# Dual kinetic balance and the absence of spurious states

A finite basis turns the radial Dirac equation into a matrix problem. This guide constructs a basis in which that matrix problem has the correct nonrelativistic limit for electrons and positrons alike, and shows how expanding the two radial components independently produces a spurious level for $\kappa>0$. At each **Pause**, cover what follows and predict the next step.

## 1. Premises and conventions

Set $\hbar=1$ and keep the mass $m$ and the speed of light $c$. The electron is confined to $0<r<R$, and $V(r)$ is real and bounded there. The four-component wave function has radial parts $G/r$ (upper) and $iF/r$ (lower). The relativistic angular quantum number is $\kappa=\mp1,\mp2,\dots$, and the orbital number $l$ of the upper component satisfies $l(l+1)=\kappa(\kappa+1)$. Define

$$D_\kappa=\frac{d}{dr}+\frac{\kappa}{r},\qquad D_\kappa^\dagger=-\frac{d}{dr}+\frac{\kappa}{r}.$$

The radial Hamiltonian acting on the column $(G,F)$ is

$$H_{\kappa,V}=\begin{pmatrix} mc^2+V & cD_\kappa^\dagger\\ cD_\kappa & -mc^2+V\end{pmatrix}.$$

The energy $E$ includes the rest energy. Write $\langle f|g\rangle=\int_0^R fg\,dr$ and $\|f\|^2=\langle f|f\rangle$.

Take $n$ linearly independent real polynomials $\pi_i(r)$, each with at least a double zero at $r=0$ and at $r=R$. Then $\pi_i$, $D_\kappa\pi_i$ and $D_\kappa^\dagger\pi_i$ vanish at both ends. Integration by parts therefore gives, without boundary terms,

$$\langle f|D_\kappa g\rangle=\langle D_\kappa^\dagger f|g\rangle \tag{1}$$

whenever $f$ and $g$ are any of these functions.

With $\eta=1/(2mc)$, the dual kinetic balance basis consists of the $2n$ columns

$$u_i=\begin{pmatrix}\pi_i\\ \eta D_\kappa\pi_i\end{pmatrix},\qquad
w_i=\begin{pmatrix}-\eta D_\kappa^\dagger\pi_i\\ \pi_i\end{pmatrix}. \tag{2}$$

Since $-D_\kappa^\dagger=d/dr-\kappa/r$, setting $c=1$ gives the factors $(1/2m)(d/dr\pm\kappa/r)$. Every component vanishes at both ends, so $H_{\kappa,V}$ is symmetric on the span. The approximate energies are the roots of $\det(\mathbf H-E\mathbf M)=0$, where $\mathbf H$ and $\mathbf M$ contain the matrix elements of $H_{\kappa,V}$ and the overlaps.

## 2. Charge conjugation in the finite basis

Let $C$ exchange the two radial components: $C(G,F)=(F,G)$.

**Pause.** What happens to $H_{\kappa,V}$ when its rows and columns are both exchanged?

The exchange gives

$$CH_{\kappa,V}C=\begin{pmatrix}-mc^2+V & cD_\kappa\\ cD_\kappa^\dagger & mc^2+V\end{pmatrix}.$$

Because $D_{-\kappa}=-D_\kappa^\dagger$ and $D_{-\kappa}^\dagger=-D_\kappa$, each entry is minus the corresponding entry of $H_{-\kappa,-V}$. Hence

$$CH_{\kappa,V}C=-H_{-\kappa,-V}. \tag{3}$$

Now apply $C$ to the basis. Exchanging the components of $u_i$ gives

$$Cu_i^{(\kappa)}=\begin{pmatrix}\eta D_\kappa\pi_i\\ \pi_i\end{pmatrix}
=\begin{pmatrix}-\eta D_{-\kappa}^\dagger\pi_i\\ \pi_i\end{pmatrix}=w_i^{(-\kappa)}.$$

In the same way $Cw_i^{(\kappa)}=u_i^{(-\kappa)}$. Charge conjugation thus maps the basis for $\kappa$ onto the basis for $-\kappa$. Overlaps are unchanged by $C$, while (3) reverses the sign of every Hamiltonian matrix element. With the $2n$ energies in ascending order,

$$E_k(\kappa,V)=-E_{2n+1-k}(-\kappa,-V),\qquad k=1,\dots,2n. \tag{4}$$

This holds at finite $n$.

**Pause.** Does (4) alone exclude spurious states? Test it on the independent basis $(\pi_i,0)$ and $(0,\pi_i)$.

It does not. The exchange maps that independent basis onto itself, so the same argument gives (4) there too. What separates the two bases is the nonrelativistic limit.

## 3. The matrices of the balanced basis

Define the $n\times n$ matrices

$$S_{ij}=\langle\pi_i|\pi_j\rangle,\quad T_{ij}=\langle D_\kappa\pi_i|D_\kappa\pi_j\rangle,\quad \tilde T_{ij}=\langle D_\kappa^\dagger\pi_i|D_\kappa^\dagger\pi_j\rangle.$$

**Pause.** Predict the overlap of $u_i$ with $w_j$.

From (2) and (1),

$$\langle u_i|w_j\rangle=\eta\left(-\langle\pi_i|D_\kappa^\dagger\pi_j\rangle+\langle D_\kappa\pi_i|\pi_j\rangle\right)=0.$$

The overlap matrix is therefore block diagonal, with blocks $S+\eta^2T$ and $S+\eta^2\tilde T$. Both are positive definite, so the $2n$ columns are linearly independent.

For the Hamiltonian, first put $V=0$. Since $\eta c=1/(2m)$ and $\eta mc^2=c/2$,

$$H_{\kappa,0}u_j=\begin{pmatrix}mc^2\pi_j+\dfrac{1}{2m}D_\kappa^\dagger D_\kappa\pi_j\\[4pt] \dfrac c2D_\kappa\pi_j\end{pmatrix}.$$

Projection on $u_i$ gives

$$\langle u_i|H_{\kappa,0}|u_j\rangle=mc^2S_{ij}+\frac{T_{ij}}{2m}+\frac{T_{ij}}{4m}=mc^2S_{ij}+\frac{3T_{ij}}{4m}. \tag{5}$$

Projection on $w_i$ gives

$$\langle w_i|H_{\kappa,0}|u_j\rangle=-\frac c2\langle D_\kappa^\dagger\pi_i|\pi_j\rangle+\frac c2\langle\pi_i|D_\kappa\pi_j\rangle-\frac{W_{ij}}{4m^2c},$$

with $W_{ij}=\langle D_\kappa^\dagger\pi_i|D_\kappa^\dagger D_\kappa\pi_j\rangle$. The two terms proportional to $c$ cancel by (1), leaving

$$\langle w_i|H_{\kappa,0}|u_j\rangle=-\frac{W_{ij}}{4m^2c}. \tag{6}$$

The same calculation for $w_j$ yields $\langle w_i|H_{\kappa,0}|w_j\rangle=-mc^2S_{ij}-3\tilde T_{ij}/(4m)$.

**Pause.** Subtract the rest energy, that is, form $\mathbf H-mc^2\mathbf M$. Which kinetic coefficient remains in the upper block?

Since $mc^2\eta^2=1/(4m)$, the coefficient is $3/(4m)-1/(4m)=1/(2m)$. Restoring $V$, the three blocks of $\mathbf H-mc^2\mathbf M$ are

$$\begin{aligned}
\mathbf A_{ij}&=\frac{T_{ij}}{2m}+\langle\pi_i|V|\pi_j\rangle+\eta^2\langle D_\kappa\pi_i|V|D_\kappa\pi_j\rangle,\\
\mathbf B_{ij}&=-\frac{W_{ij}}{4m^2c}+\eta\left(\langle\pi_i|V|D_\kappa\pi_j\rangle-\langle D_\kappa^\dagger\pi_i|V|\pi_j\rangle\right),\\
\mathbf L_{ij}&=-2mc^2S_{ij}-\frac{\tilde T_{ij}}{m}+\langle\pi_i|V|\pi_j\rangle+\eta^2\langle D_\kappa^\dagger\pi_i|V|D_\kappa^\dagger\pi_j\rangle.
\end{aligned} \tag{7}$$

Here $\mathbf A$ belongs to the $u_i$, $\mathbf L$ to the $w_i$, and $\mathbf B$ couples them.

## 4. The nonrelativistic limit for both signs of energy

Fix $n$, $m$, $V$ and the $\pi_i$, and let $c\to\infty$. Orthonormalise the $u_i$ among themselves and the $w_i$ among themselves. This is possible because $\mathbf M$ is block diagonal, and its blocks tend to $S$. The coupling $\mathbf B$ then has norm of order $1/c$.

**Pause.** How far can a coupling of norm $\|\mathbf B\|$ move an eigenvalue of a symmetric matrix?

Weyl's inequality says that the ordered eigenvalues of two symmetric matrices differ by at most the norm of their difference. Deleting the coupling therefore moves each eigenvalue by at most a quantity of order $1/c$. The eigenvalues of the lower block tend to $-\infty$ as $-2mc^2$, while those of the upper block stay bounded. For large $c$, the upper $n$ eigenvalues $\varepsilon=E-mc^2$ thus converge to the solutions of

$$\left(\frac{T}{2m}+\mathbf V\right)a=\varepsilon Sa,\qquad \mathbf V_{ij}=\langle\pi_i|V|\pi_j\rangle. \tag{8}$$

To identify this problem, multiply out

$$D_\kappa^\dagger D_\kappa=-\frac{d^2}{dr^2}+\frac{\kappa(\kappa+1)}{r^2}. \tag{9}$$

By (1), $T_{ij}=\langle\pi_i|D_\kappa^\dagger D_\kappa\pi_j\rangle$. Equation (8) is consequently the Rayleigh–Ritz problem, in the span of the $\pi_i$, for the Schrödinger operator

$$h_{\kappa,V}=\frac1{2m}\left[-\frac{d^2}{dr^2}+\frac{\kappa(\kappa+1)}{r^2}\right]+V,\qquad G(0)=G(R)=0.$$

The min–max theorem states that the $k$-th Ritz value is at least the $k$-th level of $h_{\kappa,V}$. Call a positive-energy root spurious if, in the limit $c\to\infty$, it violates this ordering. The balanced basis has no such root.

**Pause.** What does (4) now say about the lower $n$ energies?

They are minus the upper $n$ energies for $(-\kappa,-V)$. Hence the values $-E-mc^2$ converge to the Ritz values of $h_{-\kappa,-V}$, whose centrifugal term contains $\kappa(\kappa-1)$ and whose potential has the opposite sign. These again lie at or above the corresponding levels. The limit is correct for both branches, which in the box are discrete.

For $V=0$ the first relativistic correction also follows. Let $Ta=tSa$. Without coupling, $\mathbf Aa=\varepsilon(S+\eta^2T)a$ gives

$$\varepsilon=\frac{t/(2m)}{1+t/(4m^2c^2)}=\frac{t}{2m}-\frac{t^2}{8m^3c^2}+O(c^{-4}). \tag{10}$$

Eliminating the lower coefficients adds to the upper block a term quadratic in $\mathbf B$ and divided by an energy of order $2mc^2$. That term is $O(c^{-4})$, so the two terms displayed in (10) remain. They equal the first two terms of $\sqrt{m^2c^4+c^2t}-mc^2$.

## 5. Where the independent basis goes wrong

Use $(\pi_i,0)$ and $(0,\pi_i)$ with $V=0$. Let $N_{ij}=\langle\pi_i|D_\kappa\pi_j\rangle$, and let $a$ and $b$ be the coefficient vectors of the upper and lower components. The equations are

$$cN^{T}b=(E-mc^2)Sa,\qquad cNa=(E+mc^2)Sb.$$

For $g=\sum_i a_i\pi_i\ne0$ one has $\langle g|g'\rangle=0$, so $a^TNa=\kappa\langle g|r^{-1}|g\rangle\ne0$. Thus $N$ is invertible. If $E=-mc^2$, the second equation would force $a=0$ and the first $b=0$, so this value is no eigenvalue. Eliminating $b$ gives

$$N^TS^{-1}Na=s^2Sa,\qquad E^2=m^2c^4+c^2s^2. \tag{11}$$

As $c\to\infty$, the positive energies satisfy $E-mc^2\to s^2/(2m)$.

**Pause.** Compare $N^TS^{-1}N$ with $T$. Which of them gives the smaller kinetic energy?

Let $P$ be the orthogonal projector onto the span of the $\pi_i$. Then

$$a^TN^TS^{-1}Na=\|PD_\kappa g\|^2\le\|D_\kappa g\|^2=a^TTa. \tag{12}$$

The independent basis keeps the projected part of $D_\kappa g$. The balanced basis carries $D_\kappa\pi_i$ in the lower component and keeps the whole.

**Pause.** How are the values of $s^2$ for $\kappa$ and $-\kappa$ related?

From $D_{-\kappa}=-D_\kappa^\dagger$ and (1), $N_{-\kappa}=-N_\kappa^T$. Choose the $\pi_i$ orthonormal, so that $S=1$. The matrices $N^TN$ and $NN^T$ have the same eigenvalues, and therefore

$$s_k^2(\kappa)=s_k^2(-\kappa),\qquad k=1,\dots,n. \tag{13}$$

The independent basis gives $\kappa$ and $-\kappa$ identical free energies, although their Schrödinger operators have different centrifugal terms.

Now take $\kappa=+1$, for which $l=1$. By (13) and (12), its lowest $s^2$ is bounded by the Ritz quotient for $\kappa=-1$, where (9) has no centrifugal term:

$$s_1^2(+1)=s_1^2(-1)\le\frac{\|g'\|^2}{\|g\|^2}\quad\text{for every nonzero }g\text{ in the span}. \tag{14}$$

Suppose the span contains $g=x^2(1-x)^2$ with $x=r/R$. Then $dg/dx=2x(1-x)(1-2x)$, and $(1-2x)^2=1-4x(1-x)$. With Euler's beta function $\mathrm B(p,q)$,

$$\frac{\|g'\|^2}{\|g\|^2}=\frac{4\,\mathrm B(3,3)-16\,\mathrm B(4,4)}{R^2\,\mathrm B(5,5)}=\frac{12}{R^2}.$$

The true $l=1$ solution regular at the origin is $G=\sin(kr)/(kr)-\cos(kr)$. The condition $G(R)=0$ requires $f(q)=\sin q-q\cos q=0$ at $q=kR$. Since $f'(q)=q\sin q$, the function rises from zero on $(0,\pi)$ and falls on $(\pi,2\pi)$ to a negative value. Its first positive zero is $q_1=$ 4.4934, and $q_1^2=$ 20.19 exceeds 12.

The lowest $\kappa=+1$ energy of the independent basis therefore lies below the lowest true level in the limit $c\to\infty$. It is spurious. Enlarging the span does not remove it, because the bound (14) with the same $g$ still applies.

The mechanism extends to every $\kappa>0$. Let $g$ be the normalised lowest state of $h_{\kappa,0}$. Replacing $\kappa(\kappa+1)$ by $\kappa(\kappa-1)$ lowers its energy by $\kappa\langle g|r^{-2}|g\rangle/m$, so the lowest level of $h_{-\kappa,0}$ lies strictly below that of $h_{\kappa,0}$. Once the Ritz value for $-\kappa$ falls below the lowest level for $+\kappa$, (12) and (13) force a spurious root.

## 6. Numerical illustration: a free electron in a box

Take $V=0$, the free-electron mass and $R=$ 0.1 nm. Restoring $\hbar$, the dimensionless parameter is

$$\lambda=\frac{\hbar}{mcR},$$

with the value 0.003862. In the variable $x=r/R$, use the six functions

$$\pi_i=x^{i+2}(1-x)^{7-i},\qquad i=0,\dots,5.$$

They have the required double zeros, and they span $x^2(1-x)^2$ times all polynomials of degree at most five. The function used in Section 5 is therefore included.

**Pause.** Before reading the table, predict which column will show equal entries for $\kappa=-1$ and $\kappa=+1$.

Divide energies by $mc^2$ and take derivatives with respect to $x$. The blocks (7) become

$$\mathbf A=\frac{\lambda^2}{2}T,\qquad \mathbf B=-\frac{\lambda^3}{4}W,\qquad \mathbf L=-2S-\lambda^2\tilde T,$$

and the overlap blocks are $S+\lambda^2T/4$ and $S+\lambda^2\tilde T/4$. Diagonalising the balanced and independent problems gives the lowest positive-branch values of $E-mc^2$. The last column gives the lowest Schrödinger level $\hbar^2q^2/(2mR^2)$, with $q=\pi$ for $\kappa=-1$ and $q=q_1$ for $\kappa=+1$.

| $\kappa$ | Independent basis (eV) | Dual kinetic balance (eV) | Schrödinger box (eV) |
|---|---:|---:|---:|
| $-1$ | 37.00 | 39.77 | 37.60 |
| $+1$ | 37.00 | 78.89 | 76.93 |

The independent column repeats itself, as (13) requires. Its $\kappa=+1$ entry lies 51.9 percent below the lowest box level: this is the spurious state. The balanced entry lies 2.5 percent above that level.

Whereas the independent basis puts the lowest $\kappa=+1$ energy far below the Schrödinger box level at every radius shown, dual kinetic balance stays close above that level. The three energies are plotted against the box radius $R$, with $V=0$ and the same six functions $\pi_i$ throughout. All of them fall as the box widens, but the spurious level never joins the other two.

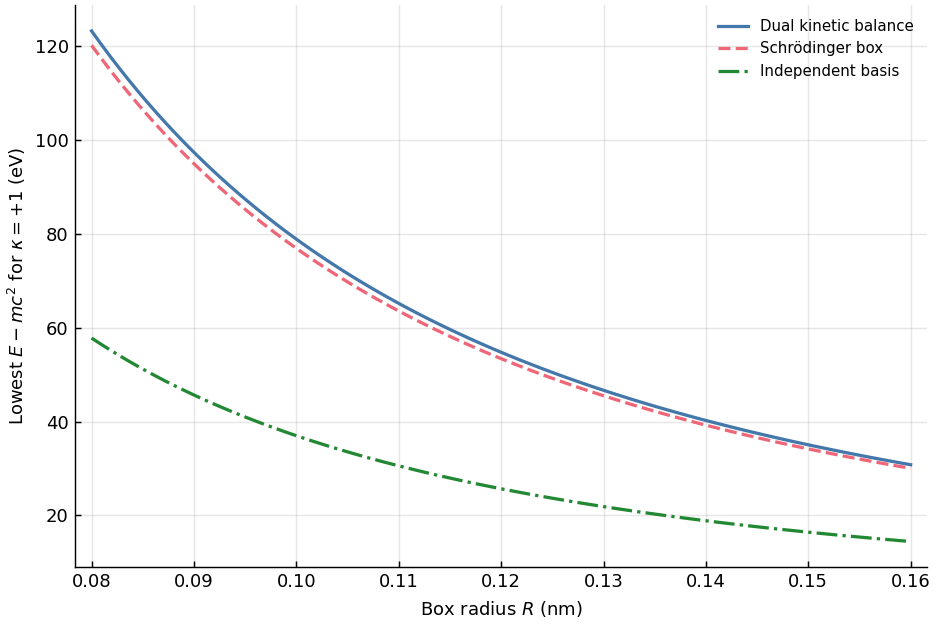

The highest negative energy for $\kappa=+1$ in the balanced basis gives $-E-mc^2=$ 39.77 eV. This equals the balanced electron entry for $\kappa=-1$, as (4) requires for $V=0$.